Electron–electron tail beyond the supply energy

A. Premises and conventions

Let q > 0 be the elementary charge and V the supply voltage. The supply energy is W = qV. An electron energy ε is counted from the local conduction-band edge, and the electron temperature T_e enters as θ = k_B T_e. All densities refer to a spatially uniform region at the hot end of the channel. The derivation rests on five premises.

(i) Electrons heated by the field alone are called primaries. Their number per unit volume and unit energy is

N(ε) = A exp(−ε/θ) for 0 ≤ ε ≤ W, and N(ε) = 0 for ε > W. (1)

The density of states is taken as independent of energy, so N is proportional to the occupation. The field and the contacts hold N steady.

(ii) Two electrons with energies ε₁ and ε₂ collide elastically and redistribute their total energy s = ε₁ + ε₂. In a volume Ω, one given pair collides at the rate (κ/Ω) dε such that its first electron ends in the interval dε and its second electron ends at s − ε. The kernel κ is constant for all 0 < ε < s. Every division of the total energy therefore has the same weight. Momentum conservation and the average over directions are contained in κ.

(iii) Final states are empty, so no blocking factors appear.

(iv) The source of the tail, meaning the electrons with ε > W, consists of collisions between two primaries. Section F computes the first correction to this premise.

(v) A tail electron is removed at the rate 1/τ, with τ independent of energy, and does not return to the tail.

The quantities κ and τ are taken as independent of the electron density.

B. Normalisation and pair counting

Let n be the density of primaries. Integrating (1) over energy gives

n = A ∫₀^W exp(−ε/θ) dε = Aθ[1 − exp(−W/θ)],

and hence

A = n / {θ[1 − exp(−W/θ)]}. (2)

The volume Ω holds ½Ω² N(ε₁)N(ε₂) dε₁ dε₂ pairs, where the factor ½ prevents each pair from being counted twice when both energies run over their full range. Each pair can deliver an electron into dε in two ways, since either its first or its second electron may end there. Both ways have the rate (κ/Ω) dε. The factor 2 cancels the factor ½, and division by Ω gives the number of electrons arriving per unit volume, time and energy:

G(ε) = κ ∫∫ N(ε₁)N(ε₂) dε₁ dε₂, taken over ε₁ + ε₂ > ε. (3)

The condition on the integral expresses energy conservation: the partner must keep a positive energy s − ε.

Two primaries carry at most s = 2W, so G vanishes for ε ≥ 2W. If one electron leaves a collision with ε > W, its partner has s − ε < 2W − W = W. Each collision of two primaries thus yields at most one tail electron. Both primaries start at or below W, so every arrival above W is a net gain of the tail.

C. The distribution of the pair energy

In (3), replace the variables (ε₁, ε₂) by (ε₁, s). The Jacobian is 1, and

G(ε) = κ ∫ P(s) ds from s = ε to s = 2W, with P(s) = ∫ N(ε₁)N(s − ε₁) dε₁. (4)

For W < s < 2W both energies must lie between 0 and W. The condition s − ε₁ ≤ W requires ε₁ ≥ s − W, which is positive. The allowed range is therefore s − W ≤ ε₁ ≤ W, and its length is 2W − s. The product of the two exponentials,

exp(−ε₁/θ) exp[−(s − ε₁)/θ] = exp(−s/θ),

does not depend on ε₁. The integral is the length of the range times this constant:

P(s) = A²(2W − s) exp(−s/θ) for W < s < 2W. (5)

The linear factor counts the ways in which two capped energies can add up to s. It vanishes at s = 2W, where both primaries must sit at the cap.

D. The generation rate in the tail

Take W < ε < 2W and write D = 2W − ε for the distance to the upper end. In (4) set s = ε + t, so that 2W − s = D − t and

G(ε) = κA² exp(−ε/θ) ∫₀^D (D − t) exp(−t/θ) dt.

The two parts of the integral are

∫₀^D D exp(−t/θ) dt = Dθ[1 − exp(−D/θ)],

∫₀^D t exp(−t/θ) dt = θ²[1 − exp(−D/θ)] − Dθ exp(−D/θ).

In their difference the terms Dθ exp(−D/θ) cancel. The result is

G(ε) = κA²θ exp(−ε/θ) {D − θ[1 − exp(−D/θ)]}, D = 2W − ε. (6)

Well below the upper end, D is much larger than θ and the first term in the braces leads:

G_lead(ε) = κA²θ (2W − ε) exp(−ε/θ). (7)

The error follows from the ratio of (6) to (7). With x = D/θ,

G/G_lead = 1 − [1 − exp(−x)]/x.

Since 0 < 1 − exp(−x) < 1 for x > 0, this ratio lies between 1 − 1/x and 1. The leading form overestimates the rate, by less than the fraction 1/x of G_lead.

Close to the upper end, D is much smaller than θ. Expanding exp(−D/θ) to second order turns the braces in (6) into D²/(2θ), and

G(ε) → ½κA²(2W − ε)² exp(−2W/θ) as ε → 2W. (8)

The linear factor of (7) thus gives way to a quadratic one. One power of D comes from the number of primary pairs, the other from the range of pair energies that can still deliver an electron at ε.

The local slope follows from (4) and (5), which give dG/dε = −κP(ε). Division by (6) yields

−d ln G/dε = D / (θ{D − θ[1 − exp(−D/θ)]}). (9)

The braces are positive and smaller than D, so the tail falls more steeply than exp(−ε/θ). For D much larger than θ the right side tends to 1/θ. An electron temperature read from the slope of the tail as though it were a pure exponential would therefore be lower than T_e.

By (2), A is proportional to n at fixed W and θ. Equation (6) then gives G ∝ n² at every energy in the tail.

E. Tail population and generation above a threshold

Let N_t(ε) be the density of tail electrons per unit energy. Premise (v) gives

dN_t/dt = G − N_t/τ,

and the steady solution is

N_t(ε) = τG(ε). (10)

Consider a process that needs an energy E_b with W < E_b < 2W. No primary can drive it alone. The total rate at which tail electrons are generated above the threshold is R = ∫ G(ε) dε from E_b to 2W. Insert (4) and exchange the order of integration. A pair energy s contributes for all ε between E_b and s, which is a range of length s − E_b:

R = κA² ∫ (s − E_b)(2W − s) exp(−s/θ) ds, from E_b to 2W.

Set s = E_b + θv and y = (2W − E_b)/θ. Then

R = κA²θ³ exp(−E_b/θ) ∫₀^y v(y − v) exp(−v) dv.

The required integrals are

∫₀^y v exp(−v) dv = 1 − (1 + y) exp(−y),

∫₀^y v² exp(−v) dv = 2 − (y² + 2y + 2) exp(−y).

Multiplying the first by y and subtracting the second gives

R = κA²θ³ exp(−E_b/θ) [y − 2 + (y + 2) exp(−y)]. (11)

The density of electrons above the threshold is τR. It vanishes when 2W falls to E_b, so the supply voltage must exceed E_b/(2q) for this channel to open.

F. First correction from tail electrons

Premise (iv) leaves out collisions in which a tail electron meets a primary. Their contribution follows from the same kernel. Replacing N by N + N_t in (3) produces two equal cross terms. Let F(ξ) be the density of primaries with energy above ξ. Integrating (1) from ξ to W gives, for 0 ≤ ξ ≤ W,

F(ξ) = n [exp(−ξ/θ) − exp(−W/θ)] / [1 − exp(−W/θ)]. (12)

A tail electron of energy ε₁ < ε needs a primary above ε − ε₁, whereas one with ε₁ > ε can use any primary. With N_t = τG, the omitted gain relative to the retained gain is

δ(ε) = (2κτ/G(ε)) [∫_W^ε G(ε₁)F(ε − ε₁) dε₁ + n ∫_ε^2W G(ε₁) dε₁]. (13)

For W < ε < 2W the argument ε − ε₁ stays between 0 and W, so (12) applies. The ratio δ is proportional to n, which makes the omitted gain cubic in the density. A small δ is the condition for this first correction to leave the quadratic law in place.

G. Illustration: silicon–hydrogen bonds at a fixed supply

Consider a model transistor at V = 1.2 V, with a silicon–hydrogen bond that one electron can break if its energy exceeds E_b. The assumed parameters are

threshold energy: E_b = 1.5 eV
electron thermal energy: θ = 0.1 eV
density of primaries: n = 10¹⁸ cm⁻³
collision kernel: κ = 10⁻⁷ cm³ s⁻¹ eV⁻¹
removal time: τ = 10⁻¹³ s
bond-breaking coefficient: c_b = 10⁻¹⁶ cm³ s⁻¹

The coefficient c_b is the product of cross-section and speed, taken as constant above E_b and zero below it. All results in this section are therefore the model's.

The thermal energy corresponds to T_e = 1160 K. The supply energy is W = 1.20 eV, so the threshold lies between W and 2W = 2.40 eV. Primaries alone cannot break the bond, while two of them can together supply the energy. The distance to the upper end is 2W − E_b = 0.900 eV, or y = 9 in units of θ.

Equation (2) gives A = 1.00 × 10¹⁹ cm⁻³ eV⁻¹. At the threshold the full rate (6) and the leading form (7) are

G(E_b) = 2.45 × 10²³ cm⁻³ s⁻¹ eV⁻¹,

G_lead(E_b) = 2.75 × 10²³ cm⁻³ s⁻¹ eV⁻¹.

Their ratio is 0.889. Equation (13) gives δ(E_b) = 0.0089, the relative size of the first omitted gain at the threshold.

Electron energy ε is varied across the tail in the plot of the full rate (6) and its two limiting forms (7) and (8), with V = 1.2 V, θ = 0.1 eV, n = 10¹⁸ cm⁻³ and κ = 10⁻⁷ cm³ s⁻¹ eV⁻¹ held fixed. At the threshold E_b the full rate lies close to the leading form; towards 2W it drops below that form and joins the quadratic one.

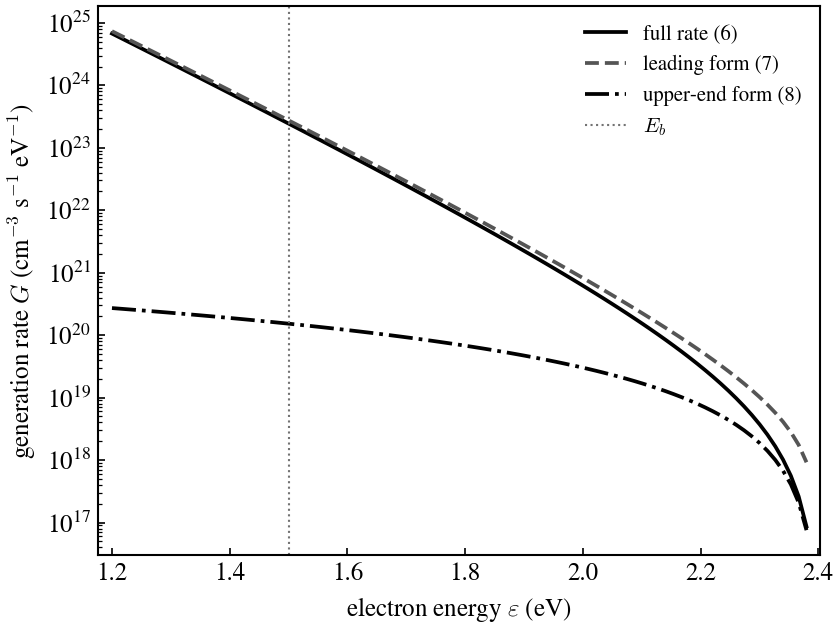

From (11), tail electrons are generated above the threshold at the rate R = 2.14 × 10²² cm⁻³ s⁻¹. Their steady density is τR = 2.14 × 10⁹ cm⁻³. One intact bond then breaks at the rate

k_b = c_b τR = 2.14 × 10⁻⁷ s⁻¹.

If the bonds break independently and do not re-form, the intact fraction after a time t of constant stress is exp(−k_b t). A broken fraction p is reached at

t_p = −ln(1 − p)/k_b.

For p = 0.1 this gives t_p = 4.92 × 10⁵ s. Since k_b ∝ n² at fixed V, θ, κ, τ and c_b, doubling the density of primaries shortens t_p to one quarter. The channel closes in this model at a supply of E_b/(2q) = 0.750 V.